1. The word "irreducible": with respect to what?

Angular momenta are in units of ħ, so that [Fx, Fy] = iFz and cyclically, and F± = Fx ± iFy. F is the total angular momentum of the space on which the operators act. A set of 2k + 1 operators T(k,q), q = −k, …, k, is an irreducible spherical tensor of rank k if

[Fz, T(k,q)] = q T(k,q),
[F±, T(k,q)] = √(k(k+1) − q(q±1)) T(k,q±1).   (1)

Ranks are integers throughout. Clebsch–Gordan coefficients ⟨k₁ q₁ k₂ q₂|K Q⟩ are real, with Condon–Shortley phases.

A Cartesian vector operator V obeys [Fx, Vy] = iVz, [Fy, Vx] = −iVz, [Fx, Vx] = 0 and their cyclic versions. It satisfies (1) with k = 1 when its components are taken as

V(1) = −V₊/√2,   V(0) = Vz,   V(−1) = V₋/√2,   (2)

where V± = Vx ± iVy. The minus sign is forced by V(0) = Vz: the commutator [F₊, Vz] equals −V₊, and (1) requires V(1) = [F₊, Vz]/√2.

2. The product: why coefficients made for states serve for operators

Let T and U have ranks k₁ and k₂ with respect to the same F. For K = |k₁ − k₂|, …, k₁ + k₂ define

[T × U](K,Q) = Σ ⟨k₁ q₁ k₂ q₂|K Q⟩ T(k₁,q₁) U(k₂,q₂),   (3)

summed over q₁ + q₂ = Q. Each component of F obeys the product rule

[F, TU] = [F, T]U + T[F, U].

By (1), the right side has the same coefficients as the action of a sum of two angular momenta on the ket |k₁ q₁⟩|k₂ q₂⟩. Consider the linear map that sends this ket to T(k₁,q₁)U(k₂,q₂). It turns the action of angular momentum on kets into commutation with F, and it sends the coupled ket |K Q⟩ to (3). Since |K Q⟩ obeys the ladder relations of angular momentum K, the operators (3) obey (1) with rank K. This is the tensor product theorem.

T stayed to the left of U in each step, so the factors need not commute. Orthogonality of the coefficients inverts (3):

T(k₁,q₁) U(k₂,q₂) = Σ ⟨k₁ q₁ k₂ q₂|K Q⟩ [T × U](K,Q),   (4)

now summed over K, with Q = q₁ + q₂.

3. The interchange sign: where commutation enters

The coefficients have the symmetry ⟨k₂ q₂ k₁ q₁|K Q⟩ = η ⟨k₁ q₁ k₂ q₂|K Q⟩, with η = (−1)^(k₁+k₂−K). Write (3) for both orders and subtract:

[T × U](K,Q) − η [U × T](K,Q) = Σ ⟨k₁ q₁ k₂ q₂|K Q⟩ [T(k₁,q₁), U(k₂,q₂)].   (5)

If each component of T commutes with each component of U, the right side is zero and interchange multiplies the product by η.

4. The scalar product: two signs and a square root

K = 0 requires k₁ = k₂ = k, and the coefficient is ⟨k q k −q|0 0⟩ = (−1)^(k−q)/√(2k+1). For integer q, (−1)^(−q) = (−1)^q. Taking the part that does not depend on q out of the sum gives

T·U ≡ Σ (−1)^q T(k,q) U(k,−q) = (−1)^k √(2k+1) [T × U](0,0).   (6)

By the theorem T·U has rank zero, so it commutes with F. The factor (−1)^k √(2k+1) is a normalisation, while the sign (−1)^q inside the sum fixes the rank. For two vectors, (2) turns the sum into

VzWz + (V₊W₋ + V₋W₊)/2 = VxWx + VyWy + VzWz.

Thus (6) is the Cartesian dot product, and [V × W](0,0) = −V·W/√3.

5. The smallest model

A subsystem with a single state has no nonzero vector operator, because its commutators vanish and (1) then forces V = 0. Two nonzero vectors on separate subsystems therefore need at least four states.

Take a model donor in a semiconductor, in zero field: one electron in a nondegenerate orbital, with spin J = 1/2, bound to a nucleus of assumed spin I = 0.5. The letters I, J and F stand for operators in vector expressions and for quantum numbers elsewhere. The hyperfine coupling is taken to be isotropic,

H = A I·J,   (7)

with an assumed A/h = 100 MHz. Both I and J are vectors with respect to F = I + J, and they commute with each other.

In the product states the first arrow is the nucleus. The triplet (F = 1), labelled by its Fz value M, and the singlet (F = 0) are

|1⟩ = |↑↑⟩,   |0⟩ = (|↑↓⟩ + |↓↑⟩)/√2,   |−1⟩ = |↓↓⟩,
|s⟩ = (|↑↓⟩ − |↓↑⟩)/√2.

Πt and Πs denote the projectors on triplet and singlet.

6. The nine products written out

Put X(K,Q) = [I × J](K,Q). With the coefficients for k₁ = k₂ = 1, equations (2) and (3) give

X(2,2) = I(1)J(1) = I₊J₊/2,
X(2,1) = (I(1)J(0) + I(0)J(1))/√2 = −(I₊Jz + IzJ₊)/2,
X(2,0) = (I(1)J(−1) + 2I(0)J(0) + I(−1)J(1))/√6 = (3IzJz − I·J)/√6,
X(1,1) = (I(1)J(0) − I(0)J(1))/√2 = (IzJ₊ − I₊Jz)/2,
X(1,0) = (I(1)J(−1) − I(−1)J(1))/√2 = (I₋J₊ − I₊J₋)/(2√2),
X(0,0) = (I(1)J(−1) − I(0)J(0) + I(−1)J(1))/√3 = −I·J/√3.   (8)

A Hermitian vector has V(q)† = (−1)^q V(−q), and reversing all projections multiplies a coefficient by η. Since I and J commute, the remaining components are

X(K,−Q) = (−1)^(K+Q) X(K,Q)†.   (9)

In Cartesian terms, rank 0 is the trace of the nine products IxJx, IxJy, …, and rank 2 is their symmetric traceless part. Rank 1 is the antisymmetric part: X(1,Q) is i/√2 times the component Q of the vector product I ∧ J. The nine X, the three components of I, the three of J and the identity form a basis of the sixteen-dimensional space of 4 × 4 matrices.

7. The theorem checked by hand

Apply (8) to the four product states and collect the results in the coupled basis:

X(2,2) = |1⟩⟨−1|/2,
X(2,1) = (|0⟩⟨−1| − |1⟩⟨0|)/(2√2),
X(2,0) = (|1⟩⟨1| − 2|0⟩⟨0| + |−1⟩⟨−1|)/(2√6),
X(1,Q) = (|Q⟩⟨s| − (−1)^Q |s⟩⟨−Q|)/(2√2),
X(0,0) = (3Πs − Πt)/(4√3).   (10)

Each term changes M by Q, which is the first relation of (1). For the second use F₋ = √2 (|0⟩⟨1| + |−1⟩⟨0|). Then

[F₋, X(2,2)] = (|0⟩⟨−1| − |1⟩⟨0|)/√2 = 2 X(2,1).

The commutators of F₋ with X(2,1), X(2,0), X(2,−1) and X(2,−2) are √6 X(2,0), √6 X(2,−1), 2 X(2,−2) and zero. Down the rank 1 ladder the factors are √2, √2 and zero, and X(0,0) commutes with F₋. These are the factors in (1). The raising relations follow by taking adjoints and using (9).

The ranks refer to the total F. For the separate spins,

[Jz, I·J] = √2 X(1,0) = −[Iz, I·J].

A rotation of one spin about z changes I·J, and under a joint rotation the two changes cancel.

8. The interchange sign as a selection rule

The operator P = Πt − Πs exchanges the two arrows, so PIP = J and PJP = I. Hence P X(K,Q) P = [J × I](K,Q).

In (10), ranks 0 and 2 have no element between singlet and triplet, so P leaves them unchanged. Each term of rank 1 joins the singlet to a triplet state and changes sign. Therefore

[J × I](K,Q) = (−1)^K [I × J](K,Q),

which is η = (−1)^(1+1−K). Read backwards, the interchange sign forbids X(1,Q) to have elements within the triplet or within the singlet.

9. The same sign with factors that do not commute

Take T = U = J. For K = 1 the sign is η = −1, so the rule for commuting factors would make the product vanish. Direct evaluation gives

[J × J](1,0) = (J₋J₊ − J₊J₋)/(2√2) = −Jz/√2,

and the ladder extends this to [J × J](1,Q) = −J(Q)/√2. The product is a nonzero tensor of rank 1, in agreement with the theorem. Equation (5) accounts for it: at Q = 0 the left side is twice the product, and the right side is √2 [J(1), J(−1)] = −√2 Jz.

The theorem also allows a product to vanish. For spin 1/2, [J × J](2,2) = J₊²/2 = 0, and lowering makes all five components zero. The same holds for I, so the rank 2 operator of this model needs both spins.

10. The levels

By (6) with k = 1, H/A = −√3 X(0,0). The last line of (10) gives X(0,0) the value −0.144 on the triplet and 0.433 on the singlet, so

H = A (Πt − 3Πs)/4.

The model's triplet lies at E/h = 25 MHz and its singlet at −75 MHz. Omitting (−1)^k would invert their order. Omitting √(2k+1) would change their separation from 100 MHz to 57.7 MHz.

11. What happens without (−1)^q

Drop the sign inside the sum and form D = Σ I(q)J(−q) = 2IzJz − I·J. Equation (4) gives IzJz = √(2/3) X(2,0) − X(0,0)/√3, so

D = 2√(2/3) X(2,0) + X(0,0)/√3.

By (10), D equals 1/4 on |1⟩, |−1⟩ and |s⟩, and −3/4 on |0⟩. These are the eigenvalues of I·J with the same multiplicities, so a comparison of spectra would miss the error. The states reveal it: |0⟩ and |s⟩ have changed places, and the triplet is split. Correspondingly [F₋, D] = 4 X(2,−1), which is not zero.

12. An even rank in the same four states

Let Y be the rank 2 tensor with components X(2,Q). By (9), the term Q of Y·Y is X(2,Q) X(2,Q)†. From (10) these terms are

Q = ±2:   |±1⟩⟨±1|/4,
Q = ±1:   (|0⟩⟨0| + |±1⟩⟨±1|)/8,
Q = 0:   (|1⟩⟨1| + 4|0⟩⟨0| + |−1⟩⟨−1|)/24.

On |±1⟩ they add to 1/4 + 1/8 + 1/24 = 5/12, and on |0⟩ to 1/8 + 1/8 + 1/6 = 5/12. Thus Y·Y = (5/12) Πt, which commutes with F although no single term does. The coefficients ⟨2 Q 2 −Q|0 0⟩ = (−1)^Q/√5 give [Y × Y](0,0) = (√5/12) Πt. The factor between the two is +√5, where for vectors it was −√3, as (6) requires.

13. Comparison with the general matrix element

Fix reduced matrix elements by writing the Wigner–Eckart theorem as

⟨j m′|T(k,q)|j m⟩ = ⟨j m k q|j m′⟩ ⟨j‖T‖j⟩/√(2j+1).

An angular momentum j then has the reduced element √(j(j+1)(2j+1)). If T acts on the nucleus and U on the electron, the recoupling theorem for a scalar product gives, in the coupled state |F M⟩,

⟨T·U⟩ = (−1)^(I+J+F) {I J F; J I k} ⟨I‖T‖I⟩ ⟨J‖U‖J⟩,   (11)

where the braces hold the two rows of a 6j symbol. For I = J = 1/2 and k = 1 the reduced elements multiply to 3/2, and the symbol is 1/6 for F = 1 and 1/2 for F = 0. The results are 1/4 and −3/4, as in comment 10.

With J = 1/2 the direct solution extends to any nuclear spin I ≥ 1/2. For |M| ≤ I − 1/2, the operator I·J joins the two states |M − 1/2, ↑⟩ and |M + 1/2, ↓⟩, whose first label is the value of Iz. The diagonal elements are (M − 1/2)/2 and −(M + 1/2)/2, and the off-diagonal element is √((I + 1/2)² − M²)/2. The eigenvalues are

−1/4 ± √(M² + (I + 1/2)² − M²)/2 = I/2 and −(I + 1)/2.

M cancels, as it must for an operator of rank zero. The two states with |M| = I + 1/2 also have the eigenvalue I/2. This value thus occurs 2I + 2 times and belongs to F = I + 1/2, while the other occurs 2I times and belongs to F = I − 1/2. The levels are separated by A(I + 1/2).

The table compares (11) with the direct eigenvalues for the four-state model and for a second model donor, with assumed I = 3.5 and the same A.

I | F | states | 6j symbol | ⟨I·J⟩ from (11) | direct eigenvalue | E/h in MHz
1/2 | 1 | 3 | 0.1667 | 0.25 | 0.25 | 25
1/2 | 0 | 1 | 0.5000 | -0.75 | -0.75 | −75
7/2 | 4 | 9 | 0.1273 | 1.75 | 1.75 | 175
7/2 | 3 | 7 | 0.1637 | -2.25 | -2.25 | −225

In the second model the sixteen states fall into two levels separated by A(I + 1/2), or 400 MHz in frequency.

The nuclear spin I is varied in the plot, with J = 1/2 and A/h = 100 MHz held fixed; only its integer and half-integer values are physical. The lines are the direct levels AI/2 and −A(I + 1)/2, divided by h, which move apart linearly and symmetrically about −25 MHz. The points, calculated from (11) for the two model donors, fall on these lines.

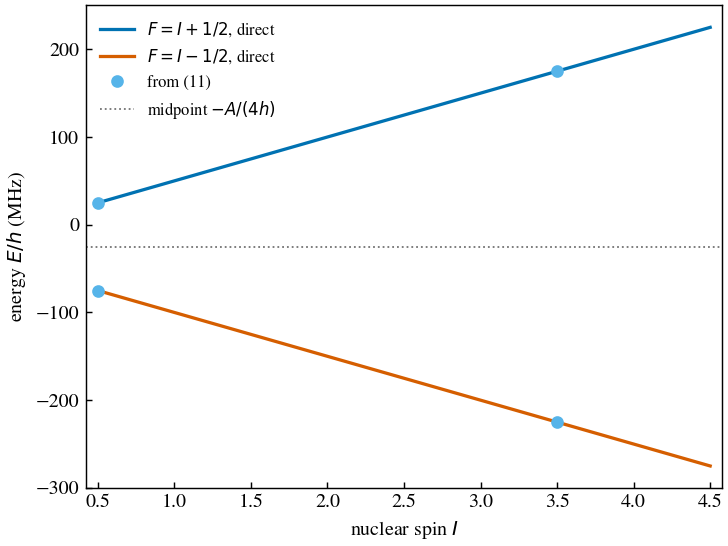

